# Verify rounds for a whole array: learning the rule from two cells

A page of resistive memory cells is finished when its slowest cell is finished. The mean number of program-verify rounds can be solved in closed form for two cells, and that small case already contains the rule for $M$ cells.

## The rules of the model

1. All $M$ cells start unfinished.
2. In each round, every unfinished cell is programmed once and then verified. It passes with probability $p$, where $0<p<1$, independently of the other cells and of earlier rounds.
3. A cell that has passed stays finished and takes no further part.
4. The round in which the last cell passes is counted.

Write $q=1-p$ for the probability of failing one round, and define

$$b=-\ln(1-p)=-\ln q .$$

Here $\ln$ is the natural logarithm, so $q^k=e^{-bk}$. Let $N_M$ be the number of rounds the array needs and $R_M$ its mean.

The numbers below belong to a model page of TaOx cells with an assumed pass probability of 0.8 per round. This gives $q$ = 0.20 and $b$ = 1.609.

## Start with one cell

**Stop and predict.** After one round, a single cell has either passed or is back where it began. What equation does this give for $R_1$?

One round is spent in any case. With probability $q$ the cell then faces the same task again:

$$R_1=1+qR_1,\qquad R_1=\frac{1}{1-q}=\frac1p .$$

For the model cell, $R_1$ = 1.250 rounds.

## Add a second cell

Two cells form the smallest array in which one cell can finish while another is still being programmed. Its state is the number of unfinished cells: 2, 1 or 0.

**Stop and predict.** Both cells are unfinished. What are the probabilities that 2, 1 or 0 remain unfinished after the next round?

| Unfinished after the round | Probability |
|---|---|
| 2 | $q^2$ |
| 1 | $2pq$ |
| 0 | $p^2$ |

The factor 2 counts which of the two cells fails. The probabilities add up to $(p+q)^2=1$.

The mean therefore obeys

$$R_2=1+q^2R_2+2pq\,R_1 .$$

Since $pR_1=1$, the last term is $2q$, and

$$\boxed{R_2=\frac{1+2q}{1-q^2}}$$

For the model pair, $R_2$ = 1.458 rounds.

**Stop and predict.** Does the second cell double the mean?

Subtract the one-cell result, written as $R_1=(1+q)/(1-q^2)$:

$$R_2-R_1=\frac{q}{1-q^2}.$$

With the assumed $p$, this is 0.208 rounds, which is less than $R_1$. The cells work in parallel, so the second cell adds time when it outlasts the first.

The boxed formula can also be read in two stages. At least one cell passes in a given round with probability $1-q^2$, so the first success takes a mean of $1/(1-q^2)$ rounds. Given that this success has just occurred, one cell is left over with probability

$$\frac{2pq}{1-q^2}=\frac{2q}{1+q},$$

which is 0.333 here. A leftover cell needs a further mean of $1/p$ rounds. The second stage thus contributes $2q/(1-q^2)$, and the two stages add up to $R_2$.

## Find the harmonic number

The harmonic number is

$$H_M=1+\frac12+\frac13+\cdots+\frac1M,\qquad H_2=\frac32 .$$

It does not appear in the boxed formula. To bring it out, replace the rounds by a continuous clock.

Give each cell an independent random time $\tau$ with

$$P(\tau>t)=e^{-bt},\qquad t\ge0,$$

where $t$ is measured in rounds and has no unit. Round $\tau$ up to the next whole number, written $\lceil\tau\rceil$.

**Stop and predict.** What is the probability that $\lceil\tau\rceil$ exceeds a whole number $k$?

The rounded time exceeds $k$ when $\tau$ itself does:

$$P(\lceil\tau\rceil>k)=P(\tau>k)=e^{-bk}=q^k .$$

This is the probability that a cell fails its first $k$ rounds. The rounded clock therefore reproduces the statistics of the verify rounds.

Now let $T_2$ be the later of two such times. While both clocks run, the first event occurs at rate $2b$, after a mean time $1/(2b)$. The exponential law has no memory, so the remaining clock needs a further mean time $1/b$. Hence

$$\langle T_2\rangle=\frac1{2b}+\frac1b=\frac{3}{2b}=\frac{H_2}{b}.$$

The harmonic number is a sum of waiting times, one for each number of clocks still running.

## Return to whole rounds

**Stop and predict.** By how much can rounding up change the later time?

Rounding up preserves order, so the larger of the two rounded times is the rounded larger time. Thus $N_2$ has the same distribution as $\lceil T_2\rceil$. For every value of $T_2$,

$$T_2\le\lceil T_2\rceil<T_2+1 .$$

Equality on the left requires $T_2$ to be a whole number, which has probability zero for a continuous time. Taking means gives strict bounds:

$$\frac{3}{2b}<R_2<1+\frac{3}{2b}.$$

For the model pair, the lower bound is 0.932, the solved mean is 1.458 and the upper bound is 1.932 rounds. The mean lies 0.526 rounds above the lower bound.

This distance is the mean amount added by rounding:

$$\delta_2=R_2-\frac{3}{2b}=\frac{2}{1-e^{-b}}-\frac{1}{1-e^{-2b}}-\frac{3}{2b}.$$

The first two terms are $R_2$ again, since $2/(1-q)-1/(1-q^2)=(1+2q)/(1-q^2)$.

**Stop and predict.** What happens to $\delta_2$ when cells almost surely pass at once, and when they almost surely fail?

- As $p\to1$, $b\to\infty$. The first two terms tend to $2-1$ and the last vanishes, so $\delta_2\to1$.
- As $p\to0$, $b\to0$. For small $x$, $1/(1-e^{-x})=1/x+1/2+O(x)$. The terms in $1/b$ cancel and $\delta_2\to1/2$.

The first limit shows that the 1 in the upper bound cannot be replaced by a smaller constant valid for every $p$.

## Compare with the general statement

For $M$ cells, let $T_M$ be the latest of $M$ independent clock times. While $j$ clocks run, the mean wait for the next event is $1/(jb)$. Adding the waits from $j=M$ down to $j=1$ gives $\langle T_M\rangle=H_M/b$. The rounding argument is unchanged, so

$$\boxed{\frac{H_M}{b}<R_M<1+\frac{H_M}{b}}$$

for every whole $M\ge1$ and $0<p<1$.

The mean itself follows from the probability that all cells have passed by round $k$, which is $(1-q^k)^M$. For a count that takes the values 1, 2, 3 and so on, the mean is the sum of the probabilities of exceeding $k=0,1,2,\ldots$:

$$R_M=\sum_{k=0}^{\infty}\left[1-(1-q^k)^M\right].$$

For $M=2$ the bracket is $2q^k-q^{2k}$. Its two geometric series give $2/(1-q)-1/(1-q^2)$, in agreement with the two-cell solution.

## Scale up to the page

The page has 4096 cells.

**Stop and predict.** After $k$ rounds, the mean number of unfinished cells is $Mq^k$. Setting this to one gives $k=\ln M/b$, or 5.168 for the page. Is the mean finishing round above or below this estimate?

It is above. Comparing the sum $H_M$ with the area under $1/x$ gives

$$H_M>\int_1^{M+1}\frac{dx}{x}=\ln(M+1)>\ln M,$$

so $R_M>H_M/b>\ln M/b$. A mean of one unfinished cell does not mean that the page is finished.

For the page, $H_M$ = 8.895. The general bounds and the solved means, all in rounds, are:

| Cells | $H_M/b$ | $R_M$ | $1+H_M/b$ |
|---|---|---|---|
| 1 | 0.621 | 1.250 | 1.621 |
| 2 | 0.932 | 1.458 | 1.932 |
| 4096 | 5.527 | 6.024 | 6.527 |

**Stop and predict.** How far do the bounds move if the page is doubled in size?

Both bounds move by

$$\frac{H_{2M}-H_M}{b}=\frac1b\sum_{j=M+1}^{2M}\frac1j<\frac1b\int_M^{2M}\frac{dx}{x}=\frac{\ln2}{b}.$$

With the assumed $p$, the shift is less than 0.4307 rounds. Doubling the number of cells adds a bounded amount to the bounds, whatever the starting size.

The plot below shows the mean $R_M$ and its two bounds against the number of cells on a logarithmic axis, for $p$ = 0.8, with the curves continued smoothly between whole values of $M$. The mean stays between the bounds throughout. For large $M$ all three curves are nearly straight, so each doubling of the array adds nearly the same number of rounds.

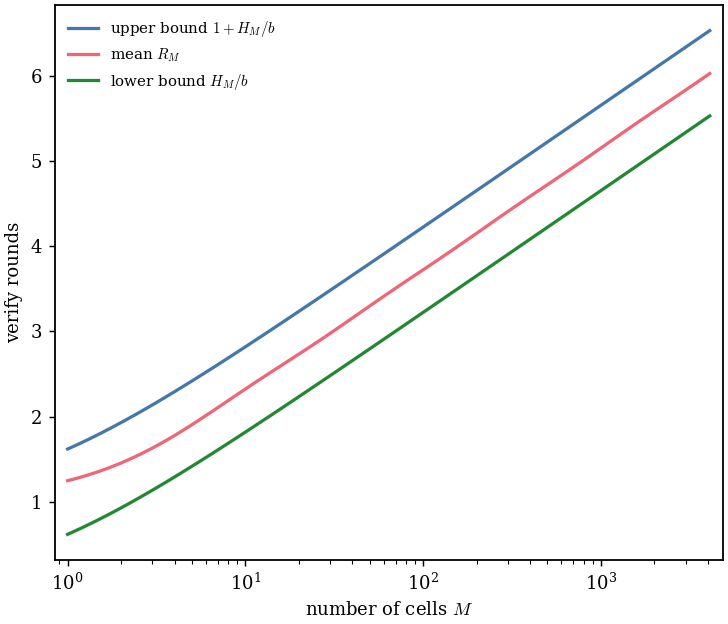

## Try three cells

**Problem.** Write the equation for $R_3$, solve it, and compare the result with the general bounds.

**Solution.** From three unfinished cells, the next round leaves three with probability $q^3$, two with probability $3pq^2$, and one with probability $3p^2q$. Therefore

$$R_3=1+q^3R_3+3pq^2R_2+3p^2q\,R_1 .$$

Inserting $R_1$ and $R_2$ gives

$$R_3=\frac{3}{1-q}-\frac{3}{1-q^2}+\frac{1}{1-q^3}.$$

The same expression follows from the general sum, because $1-(1-x)^3=3x-3x^2+x^3$ with $x=q^k$.

For the assumed $p$, $R_3$ = 1.633 rounds. With $H_3=11/6$, the bounds are 1.139 and 2.139 rounds, and the solved mean lies between them.